# Localisation of charge flow into bond dipole polarisabilities

## 1. Definitions and statement

SI units are used, and $e_0>0$ is the elementary charge. A system has $N$ sites at fixed positions $\mathbf R^a$. Site $a$ carries a charge operator $\hat q^a$ and no higher multipole. A static applied potential with the value $V^a$ at site $a$ adds $\sum_a\hat q^aV^a$ to the Hamiltonian.

The ground state is non-degenerate, and its energy $U$ is expanded in the $V^a$ about zero. By the Hellmann–Feynman theorem, $\partial U/\partial V^a=\langle\hat q^a\rangle$. The charge-flow polarisabilities $\alpha^{ab}_{qq}$ (written $\alpha^{ab}$ below), the induced charges and the second-order energy are

$$\alpha^{ab}=-\frac{\partial^2U}{\partial V^a\partial V^b},\qquad \Delta q^a=-\sum_b\alpha^{ab}V^b,\qquad U_2=-\frac12\sum_{ab}V^a\alpha^{ab}V^b. \tag{1}$$

As a matrix of second derivatives, $\alpha^{ab}$ is symmetric. Its elements have the dimension of a capacitance.

A uniform field $\mathbf F$ has $V^a=-\mathbf F\cdot\mathbf R^a$. It induces the dipole $\sum_a\mathbf R^a\Delta q^a=\boldsymbol\alpha\cdot\mathbf F$, with

$$\boldsymbol\alpha=\sum_{ab}\mathbf R^a\,\alpha^{ab}\,\mathbf R^b. \tag{2}$$

Two vectors side by side denote an outer product. The separate terms of (2) depend on the origin. Define $\mathbf R_{ab}=\mathbf R^a-\mathbf R^b$, its length $R_{ab}$, and the pair coupling $C_{ab}=-\alpha^{ab}$ for $a\ne b$. Three statements are to be derived.

**(A) Pair form.** The total polarisability is a sum of origin-independent pair tensors, each directed along the axis of its pair:

$$\boldsymbol\alpha=-\frac12\sum_{ab}\alpha^{ab}\,\mathbf R_{ab}\mathbf R_{ab}=\sum_{a<b}\boldsymbol\beta^{ab},\qquad \boldsymbol\beta^{ab}=C_{ab}\,\mathbf R_{ab}\mathbf R_{ab}. \tag{3}$$

A "bond" here is any pair of sites, whether neighbours or not.

**(B) Sharing.** For any real weights with $\lambda_{ab}+\lambda_{ba}=1$, the site polarisabilities

$$\boldsymbol\alpha^a=\sum_{b\ne a}\lambda_{ab}\,\boldsymbol\beta^{ab} \tag{4}$$

add up to $\boldsymbol\alpha$.

**(C) Convergence.** On a lattice of dimension $d$ the value per site is finite if $|C_{ab}|\le cR_{ab}^{-p}$ with a constant $c$ and $p>d+2$. For a power-law tail of one sign, $C_{ab}\simeq cR_{ab}^{-p}$, it is finite if and only if $p>d+2$.

## 2. Route 1: invariance under a constant potential

### Sum rule

The total charge $\sum_a\hat q^a$ has a fixed value $q_{\rm tot}$. Raising every site potential by the same $V_0$ then adds the constant $q_{\rm tot}V_0$ to the Hamiltonian, and hence to $U$. Differentiation with respect to $V_0$ gives $\sum_b\partial U/\partial V^b=q_{\rm tot}$. A second differentiation, with respect to $V^a$, shows that the row sums vanish:

$$\sigma_a\equiv\sum_b\alpha^{ab}=0. \tag{5}$$

By symmetry the column sums vanish too. The rows say that a constant potential induces no charge; the columns say that the induced charges add up to zero. The diagonal elements are fixed by the couplings: $\alpha^{aa}=\sum_{b\ne a}C_{ab}$.

### Pair form

Expand the outer product:

$$\mathbf R_{ab}\mathbf R_{ab}=\mathbf R^a\mathbf R^a+\mathbf R^b\mathbf R^b-\mathbf R^a\mathbf R^b-\mathbf R^b\mathbf R^a.$$

Multiply by $\alpha^{ab}$ and sum over both indices. By symmetry the first two terms give equal sums, and so do the last two:

$$-\frac12\sum_{ab}\alpha^{ab}\,\mathbf R_{ab}\mathbf R_{ab}=\boldsymbol\alpha-\sum_a\sigma_a\,\mathbf R^a\mathbf R^a. \tag{6}$$

The last term vanishes by (5). On the left the terms with $a=b$ are zero, and each unordered pair occurs twice. This is (A).

To identify the charge that each pair moves, eliminate $\alpha^{aa}$ from (1):

$$\Delta q^a=\sum_{b\ne a}C_{ab}\,(V^b-V^a),\qquad U_2=-\frac12\sum_{a<b}C_{ab}\,(V^a-V^b)^2. \tag{7}$$

The pair transfers the charge $C_{ab}(V^b-V^a)$ from $b$ to $a$. In a uniform field this charge is $C_{ab}\,\mathbf R_{ab}\cdot\mathbf F$. Moved through $\mathbf R_{ab}$, it makes the dipole $\boldsymbol\beta^{ab}\cdot\mathbf F$. The pair therefore has the polarisability $C_{ab}R_{ab}^2$ along its axis and zero across it.

### Sharing

Sum (4) over $a$. Since $\boldsymbol\beta^{ab}=\boldsymbol\beta^{ba}$, each unordered pair enters with the weight $\lambda_{ab}+\lambda_{ba}=1$. This is (B). The response to a uniform field does not determine the weights.

A field gradient distinguishes them. Put $a$ at $x=-R/2$ and $b$ at $x=R/2$, and let the axial field be $F_0+F_1x$. Then $V^a-V^b=F_0R$, and by (7) the pair energy is $-\frac12C_{ab}R^2F_0^2$. Point polarisabilities with the shares $\lambda$ on $a$ and $1-\lambda$ on $b$ give instead

$$-\frac12C_{ab}R^2\left[F_0^2+(1-2\lambda)F_0F_1R+\frac14F_1^2R^2\right].$$

Equal sharing, $\lambda=1/2$, removes the difference at first order in the gradient. The second-order difference is the same for every $\lambda$.

### Value per site

Take a periodic lattice with $\nu$ sites per cell, and cut from it a block of $L^d$ cells. Let the couplings in the block be those of the infinite lattice, with the diagonal elements fixed by (5). Collecting translated copies of each pair in (3) gives

$$\frac{\boldsymbol\alpha}{N}=\frac1{2\nu}\sum_{a\in\rm cell}\;\sum_{b\ne a}s_{ab}\,C_{ab}\,\mathbf R_{ab}\mathbf R_{ab}. \tag{8}$$

Here $b$ runs over the infinite lattice, and $s_{ab}$ is the fraction of the copies of $a$ whose partner lies inside the block. For a partner displaced by $(m_1,\dots,m_d)$ cells, $s_{ab}=\prod_i\max(0,1-|m_i|/L)$. This rises monotonically to 1 as $L\to\infty$. If the series converges absolutely, dominated convergence gives the value per site

$$\bar{\boldsymbol\alpha}=\frac1{2\nu}\sum_{a\in\rm cell}\;\sum_{b\ne a}C_{ab}\,\mathbf R_{ab}\mathbf R_{ab}. \tag{9}$$

Group the partners of $a$ into shells $2^jR_0\le R_{ab}<2^{j+1}R_0$, with $j=0,1,2,\dots$ and $R_0$ several cell diameters. The number of sites in shell $j$ lies between two positive constants times $2^{jd}$. No component of a term in (9) exceeds $|C_{ab}|R_{ab}^2$ in magnitude.

- If $|C_{ab}|\le cR_{ab}^{-p}$, shell $j$ contributes at most a constant times $2^{j(d+2-p)}$. This geometric series converges for $p>d+2$.
- If $C_{ab}\simeq cR_{ab}^{-p}$ with $c\ne0$, each distant shell adds to the trace at least a constant times $2^{j(d+2-p)}$ in magnitude, with the sign of $c$. For $p\le d+2$ the sum diverges. By monotone convergence the trace of (8) diverges with it.

This is (C).

The condition of one sign cannot be dropped. Take a chain of spacing $\ell$ in which sites $n$ steps apart have the coupling $C_n=C_1(-1)^{n+1}n^{-3}$. It has $p=d+2$, yet (8) has a finite limit:

$$\frac\alpha N=C_1\ell^2\sum_{n=1}^{N-1}\left(1-\frac nN\right)\frac{(-1)^{n+1}}n\;\to\;C_1\ell^2\ln2.$$

## 3. Route 2: long-wavelength limit of the orbital response

### Response from orbitals

Take independent electrons with one orthonormal basis function per site and a real Hamiltonian matrix. Orbital $i$ has the energy $\varepsilon_i$ and real coefficients $c_{ai}$. Orbitals labelled $i$ are doubly occupied and those labelled $j$ are empty, with $\Delta_{ji}=\varepsilon_j-\varepsilon_i>0$.

An electron on site $a$ has the potential energy $-e_0V^a$. This perturbation connects the ground determinant to the single excitations $i\to j$, each with two spin directions. Second-order perturbation theory gives

$$U_2=-2e_0^2\sum_{ij}\frac1{\Delta_{ji}}\Big(\sum_ac_{aj}V^ac_{ai}\Big)^2,\qquad \alpha^{ab}=4e_0^2\sum_{ij}\frac{c_{ai}c_{aj}c_{bi}c_{bj}}{\Delta_{ji}}. \tag{10}$$

Since $U_2\le0$ for every potential, the matrix $\alpha^{ab}$ is positive semidefinite. For a uniform field along the unit vector $\mathbf u$, (10) gives

$$\mathbf u\cdot\boldsymbol\alpha\cdot\mathbf u=4e_0^2\sum_{ij}\frac{x_{ji}^2}{\Delta_{ji}},\qquad x_{ji}=\sum_ac_{aj}\,(\mathbf u\cdot\mathbf R^a)\,c_{ai}.$$

### One function, expanded in two ways

Apply in turn the potentials $V_0\cos(\mathbf Q\cdot\mathbf r)$ and $V_0\sin(\mathbf Q\cdot\mathbf r)$, with $\mathbf Q=Q\mathbf u$. Write the sum of the two second-order energies as $-\frac12V_0^2X(\mathbf Q)$.

In terms of sites, (1) and the addition theorem for the cosine give

$$X(\mathbf Q)=\sum_{ab}\alpha^{ab}\cos(\mathbf Q\cdot\mathbf R_{ab})=\sum_{ab}\alpha^{ab}-\frac{Q^2}2\sum_{ab}\alpha^{ab}(\mathbf u\cdot\mathbf R_{ab})^2+O(Q^4). \tag{11}$$

In terms of orbitals, (10) gives

$$X(\mathbf Q)=4e_0^2\sum_{ij}\frac{|M_{ji}|^2}{\Delta_{ji}},\qquad M_{ji}=\sum_ac_{aj}\,e^{i\mathbf Q\cdot\mathbf R^a}\,c_{ai}. \tag{12}$$

Occupied and empty orbitals are orthogonal, so $M_{ji}=0$ at $Q=0$. The imaginary part of $M_{ji}$ is $Qx_{ji}+O(Q^3)$ and its real part is $O(Q^2)$. Hence

$$X(\mathbf Q)=Q^2\,\mathbf u\cdot\boldsymbol\alpha\cdot\mathbf u+O(Q^4).$$

Compare this with (11), order by order.

- Order $Q^0$: $\sum_{ab}\alpha^{ab}=0$.
- Order $Q^2$: $\mathbf u\cdot\boldsymbol\alpha\cdot\mathbf u=-\frac12\sum_{ab}\alpha^{ab}(\mathbf u\cdot\mathbf R_{ab})^2$ for every $\mathbf u$.

Two symmetric tensors with the same quadratic form are equal. This is (A), obtained without (5).

### Sharing

Subtract the vanishing term of order $Q^0$ from (11). For any wavevector,

$$X(\mathbf Q)=\sum_{a<b}2C_{ab}\left[1-\cos(\mathbf Q\cdot\mathbf R_{ab})\right]. \tag{13}$$

The term of one pair is $\mathbf Q\cdot\boldsymbol\beta^{ab}\cdot\mathbf Q+O(Q^4)$.

Now place a point polarisability $\boldsymbol\beta$ at any position $\mathbf r$. The two waves subject it to the fields $V_0\mathbf Q\sin(\mathbf Q\cdot\mathbf r)$ and $-V_0\mathbf Q\cos(\mathbf Q\cdot\mathbf r)$. Its two energies add up to $-\frac12V_0^2\,\mathbf Q\cdot\boldsymbol\beta\cdot\mathbf Q$, which does not contain $\mathbf r$. The pieces $\lambda_{ab}\boldsymbol\beta^{ab}$ on $a$ and $\lambda_{ba}\boldsymbol\beta^{ab}$ on $b$ therefore reproduce the pair term at order $Q^2$ when their weights add up to 1. That order fixes $\boldsymbol\alpha$. This is (B).

### Value per site

Let the couplings be periodic, with $\sum_b|C_{ab}|$ finite. Divide (13) by $N$ and let $N\to\infty$ at fixed $\mathbf Q$:

$$\chi(\mathbf Q)=\lim_{N\to\infty}\frac XN=\frac1\nu\sum_{a\in\rm cell}\;\sum_{b\ne a}C_{ab}\left[1-\cos(\mathbf Q\cdot\mathbf R_{ab})\right]. \tag{14}$$

On this route the polarisability per site along $\mathbf u$ is defined as the limit of $\chi/Q^2$ for $Q\to0$.

Suppose $|C_{ab}|\le cR_{ab}^{-p}$ with $p>d+2$. Since $0\le1-\cos z\le z^2/2$, each term of $\chi/Q^2$ is bounded by $\frac12cR_{ab}^{2-p}$. These bounds are summable, because $\int^\infty R^{d+1-p}\,dR$ converges. The limit may be taken term by term, and it is $\mathbf u\cdot\bar{\boldsymbol\alpha}\cdot\mathbf u$ with the tensor (9).

Suppose instead that $\mathbf u$ lies in the $d$-dimensional space spanned by the lattice and that $C_{ab}=cR_{ab}^{-p}$, with $c\ne0$, beyond a radius $R_0$. Let $\rho$ be the number density of sites, and take first $d<p<d+2$. Pairs within $R_0$ contribute $O(Q^2)$. In the variable $\mathbf z=Q\mathbf R_{ab}$ the rest is a Riemann sum with the volume $Q^d/\rho$ per point:

$$\chi\simeq\rho c\,Q^{p-d}\int\frac{1-\cos(\mathbf u\cdot\mathbf z)}{z^p}\,d^dz\qquad(Q\to0). \tag{15}$$

The integral is positive. It converges at large $z$ because $p>d$, and at small $z$ because $p<d+2$. Thus $\chi/Q^2$ diverges as $Q^{p-d-2}$. At $p=d+2$ the integrand at small $z$ is $(\mathbf u\cdot\mathbf z)^2/(2z^{d+2})$. Its integral from the lower limit $z=QR_0$ grows as $\ln(1/Q)$, and so does $\chi/Q^2$. For $p\le d$ the sum (14) itself diverges at small non-zero $Q$. This is (C).

As an illustration take a chain with $C_n=C_1|n|^{-p}$, and put $y=Q\ell$. Then $\chi=2C_1\sum_{n\ge1}(1-\cos ny)/n^p$. For $p=2$ and $p=4$ this is the Fourier series of a Bernoulli polynomial on $0\le y\le2\pi$. For $p=3$, integrate $d^2\chi/dy^2=-2C_1\ln[2\sin(y/2)]$ twice.

| $p$ | $\chi/C_1$ | $\chi/Q^2$ as $Q\to0$ |
|---|---|---|
| 2 | $\pi y-y^2/2$ | diverges as $1/Q$ |
| 3 | $y^2(3/2-\ln y)+O(y^4)$ | diverges as $\ln(1/Q)$ |
| 4 | $\pi^2y^2/6-\pi y^3/6+y^4/24$ | tends to $\pi^2C_1\ell^2/6$ |

## 4. Both routes on the dimerised chain

### Model

Polyacetylene is modelled as a straight chain of spacing $\ell$, with one $\pi$ orbital and one electron per site. The electrons are independent and the site energies are zero. The hopping elements alternate between $-t_1$ and $-t_2$, where $t_1=t(1+\delta)$, $t_2=t(1-\delta)$, $t>0$ and $0<\delta<1$. A site of sublattice A has its strong bond, $t_1$, on the right; the other sites form sublattice B. All polarisabilities below are components along the chain.

Take Bloch phases $e^{ikx}$ at the site positions $x$, and put $\theta=k\ell$. The element of the Bloch Hamiltonian between A and B is

$$-t_1e^{i\theta}-t_2e^{-i\theta}=-\varepsilon\,e^{i\varphi},\qquad \varepsilon=2tw,\qquad w\,e^{i\varphi}=\cos\theta+i\delta\sin\theta, \tag{16}$$

with $w=(\cos^2\theta+\delta^2\sin^2\theta)^{1/2}$ and $\varphi$ continuous in $\theta$. The bands $\mp\varepsilon$ have the amplitudes $(1,\pm e^{-i\varphi})/\sqrt2$ on (A, B). The lower band is full, and the gap, at $\theta=\pi/2$, is $E_g=4t\delta$. Brackets $\langle\cdots\rangle$ now denote the average over the zone $-\pi/2<\theta<\pi/2$.

The sums (10) and (12) are unchanged by unitary mixing of degenerate orbitals. Bloch orbitals on a ring may therefore be used, with complex conjugates inserted.

### Long-wavelength limit

The wave $e^{iQx}$ takes $\theta$ to $\theta+y$, with $y=Q\ell$. The overlap of the upper band at $\theta+y$ with the lower band at $\theta$ is $\frac12[1-e^{i\varphi(\theta+y)-i\varphi(\theta)}]$. There is one value of $\theta$ for every two sites, so (12) gives

$$\chi=2e_0^2\left\langle\frac{\sin^2\frac12[\varphi(\theta+y)-\varphi(\theta)]}{\varepsilon(\theta)+\varepsilon(\theta+y)}\right\rangle. \tag{17}$$

From (16), $d\varphi/d\theta=\delta/w^2$. The limit of $\chi/Q^2$ is

$$\bar\alpha=\frac{e_0^2\ell^2}4\left\langle\frac{(d\varphi/d\theta)^2}\varepsilon\right\rangle=\frac{e_0^2\ell^2\delta^2}{4\pi t}\,I_5,\qquad I_r=\int_0^{\pi/2}w^{-r}\,d\theta. \tag{18}$$

Put $m=1-\delta^2$, so that $w^2=1-m\sin^2\theta$. Then $I_1=K(m)$ and $I_{-1}=E(m)$ are the complete elliptic integrals with parameter $m$. Differentiation gives

$$m\frac{d}{d\theta}\frac{\sin\theta\cos\theta}{w^r}=(2-r)\,w^{2-r}+(r-1)(1+\delta^2)\,w^{-r}-r\delta^2w^{-r-2}.$$

The left side integrates to zero between 0 and $\pi/2$. The case $r=1$ gives $\delta^2I_3=E$, and $r=3$ gives $3\delta^2I_5=2(1+\delta^2)I_3-K$. Hence

$$\bar\alpha=\frac{e_0^2\ell^2}{12\pi t\,\delta^2}\left[2(1+\delta^2)E(m)-\delta^2K(m)\right]. \tag{19}$$

For $\delta\to1$, $K=E=\pi/2$ and $\bar\alpha=e_0^2\ell^2/(8t)$. The chain then consists of isolated dimers, for which (10) gives $C=e_0^2/(2t_1)=e_0^2/(4t)$. Each site receives half of $C\ell^2$, in agreement with (19).

### Pair sum

Route 1 takes the couplings as input; here they come from (10). Let $a$ be an A site and $b$ the site $n$ steps to its right, with negative $n$ to the left. After averaging over $\pm\theta$, the product $c_ac_b^*$ in the lower band is $f_n/N$, where

$$f_n(\theta)=\cos n\theta\quad(n\text{ even}),\qquad f_n(\theta)=\cos(\varphi-n\theta)\quad(n\text{ odd}).$$

In the upper band it is $(-1)^nf_n/N$. Each band has $N/2$ states. Writing the energy denominator as an integral over $\tau$ gives, for $n\ne0$,

$$C_n=(-1)^{n+1}e_0^2\left\langle\!\!\left\langle\frac{f_n(\theta)f_n(\theta')}{\varepsilon(\theta)+\varepsilon(\theta')}\right\rangle\!\!\right\rangle=(-1)^{n+1}e_0^2\int_0^\infty g_n^2\,d\tau, \tag{20}$$

with $g_n(\tau)=\langle f_ne^{-\tau\varepsilon}\rangle$; the double brackets average over $\theta$ and $\theta'$.

**Signs.** The pair polarisability $\beta_n=C_nn^2\ell^2$ is non-negative between different sublattices and non-positive within one sublattice. A positive semidefinite $\alpha^{ab}$ thus allows negative bond polarisabilities.

**Decay.** In $g_n$ replace $f_n$ by $e^{-in\theta}$ for even $n$ and by $e^{i(\varphi-n\theta)}$ for odd $n$; the added sine terms are odd in $\theta$ and average to zero. The integrand has the period $\pi$. For complex $\theta$ with $|\operatorname{Im}\theta|\le\eta$,

$$\operatorname{Re}w^2\ge w_\eta^2\equiv\frac12\left[1+\delta^2-(1-\delta^2)\cosh2\eta\right].$$

This bound is positive for $\eta<\kappa=\operatorname{artanh}\delta$. In such a strip $w$ and $e^{i\varphi}$ are analytic, and $\operatorname{Re}w\ge w_\eta$. By Cauchy's theorem, shift the path by $\eta$ to the side on which $e^{-in\theta}$ decays. Then $|g_n|\le B\,e^{-\eta|n|}e^{-2tw_\eta\tau}$, with $B$ independent of $n$ and $\tau$, and

$$|C_n|\le\frac{e_0^2B^2}{4tw_\eta}\,e^{-2\eta|n|}\qquad(0<\eta<\kappa). \tag{21}$$

The couplings are thus bounded by an exponential with any decay length greater than $\xi=\ell/(2\kappa)=\ell/\ln(t_1/t_2)$. They fall faster than $R^{-3}$, the threshold for $d=1$, and (9) converges absolutely. Inversion about a bond centre exchanges A and B, so (9) reduces to

$$\bar\alpha=\frac12\sum_{n\ne0}\beta_n. \tag{22}$$

### Numbers

Assume the model parameters $t$ = 2.5 eV, $\delta$ = 0.2 and $\ell$ = 1.2 Å. The results belong to this model. The gap is 2 eV and $\xi$ = 2.96 Å. Polarisabilities are quoted as volumes, that is, divided by $4\pi\epsilon_0$.

The long-wavelength formula (19) gives 11.35 Å³ per site. The pair values from (20) follow. The strong bond is $n=1$ and the weak bond is $n=-1$. The last column is the sum (22), cut off at $n$ steps on both sides, as a percentage of (19).

| $n$ | $\beta_n$ (Å³) | $\beta_{-n}$ (Å³) | partial sum (%) |
|---|---|---|---|
| 1 | 2.61 | 0.234 | 12.5 |
| 2 | −0.818 | −0.818 | 5.3 |
| 3 | 6.37 | 0.206 | 34.3 |
| 4 | −0.667 | −0.667 | 28.4 |
| 5 | 6.18 | 0.105 | 56.1 |

Nearest neighbours supply less than half of the total. The sum through $|n|=15$ is 11.06 Å³, and through $|n|=35$ it is 11.35 Å³, in agreement with (19).

With equal sharing every site carries $\bar\alpha$. Alternatively, give each A–B pair wholly to its A site and share the other pairs equally. An A site then carries 25.05 Å³ and a B site -2.34 Å³. The B value is negative, and the mean is unchanged.

### Closing the gap

For $\delta\to0$, $E(m)\to1$ and $\delta^2K(m)\to0$, while $\xi\simeq\ell/(2\delta)$. Equation (19) becomes

$$\bar\alpha\simeq\frac{e_0^2\ell^2}{6\pi t\,\delta^2}=\frac{8t\,e_0^2\ell^2}{3\pi E_g^2}=\frac{2e_0^2\xi^2}{3\pi t}.$$

The value per site diverges as the square of $\xi$.

How small must the gap be for this limiting form to hold? The plot compares it with the full result (19) as a function of $\delta$, at fixed $t$ = 2.5 eV and $\ell$ = 1.2 Å, and a point marks the pair sum (22) through $|n|=35$ at $\delta$ = 0.2. There the limiting form is only 3.1% too low; at larger $\delta$ the curves separate, and (19) approaches the isolated-dimer value of 1.04 Å³.

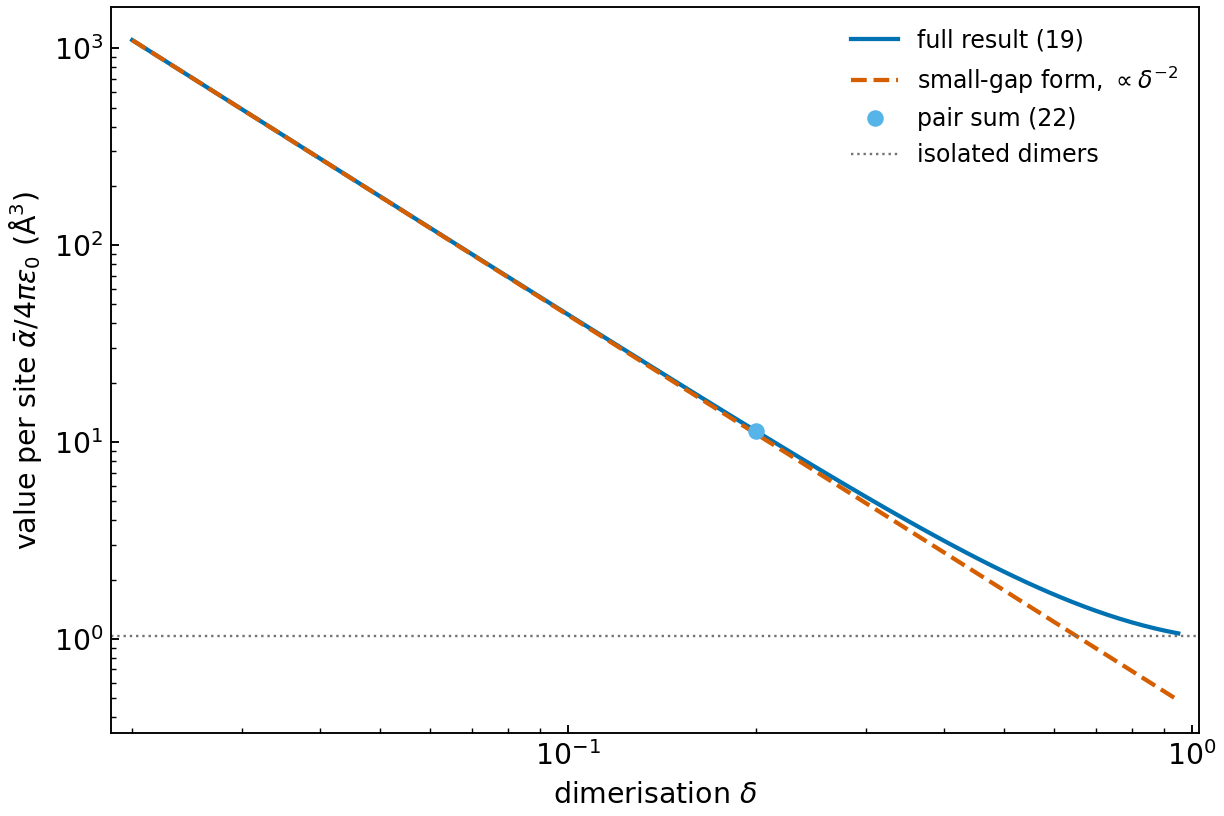

At $\delta=0$ the phase $\varphi$ jumps by $\pi$ at $\theta=\pi/2$. For $0<y<\pi$ the numerator in (17) is 1 on $\pi/2-y<\theta<\pi/2$ and zero elsewhere in the zone. On that interval the denominator is $4t\sin(y/2)\sin(\theta+y/2)$. Integration gives

$$\chi=\frac{e_0^2}{\pi t}\,\frac{\operatorname{artanh}[\sin(y/2)]}{\sin(y/2)}.$$

This tends to $e_0^2/(\pi t)$ as $y\to0$, so $\chi/Q^2$ diverges. It is also unbounded as $y\to\pi$. Its Fourier coefficients in $y$ are the $\alpha^{ab}$ of the uniform chain, which therefore are not absolutely summable. They obey no bound $cR^{-p}$ with $p>1$, and so fail the condition $p>3$.

## 5. What each route assumes

**Both routes** assume fixed sites, static linear response and a non-degenerate ground state. The potential couples through site charges, so (2) is the whole polarisability of the model. The $V^a$ are applied potentials. For the value per site, both assume that a large sample has the couplings of the periodic lattice.

**Route 1** assumes a fixed total charge and the symmetry of $\alpha^{ab}$.

- It uses no orbitals, so (A) and (B) hold with electron–electron interaction included.
- If the sites exchange charge with a reservoir, the derivation of (5) does not apply. Equation (6) then adds $\sum_a\sigma_a\mathbf R^a\mathbf R^a$ to the pair sum.
- It applies a uniform field to a finite block and takes $N\to\infty$ afterwards.
- It supplies no values or signs for the $C_{ab}$. Their decay is a premise of (C).

**Route 2** assumes independent electrons in a closed shell, an orthonormal site basis, a real Hamiltonian and positive excitation energies.

- The orthogonality of occupied and empty orbitals takes the place of the sum rule.
- The sum rule follows as a consequence. The relation $\sum_{ab}\alpha^{ab}=0$ says that the quadratic form vanishes on the constant vector. A positive semidefinite matrix annihilates any vector on which its form vanishes, and that is (5).
- It takes $N\to\infty$ at fixed wavelength and $Q\to0$ afterwards. Equation (14) requires $\sum_b|C_{ab}|$ to be finite.
- It supplies the couplings through (10), and for the gapped chain their signs (20) and their decay (21).

The two orders of limits give the same tensor (9) when $\sum_b|C_{ab}|R_{ab}^2$ is finite. By (21), the dimerised chain meets this condition for every $0<\delta<1$.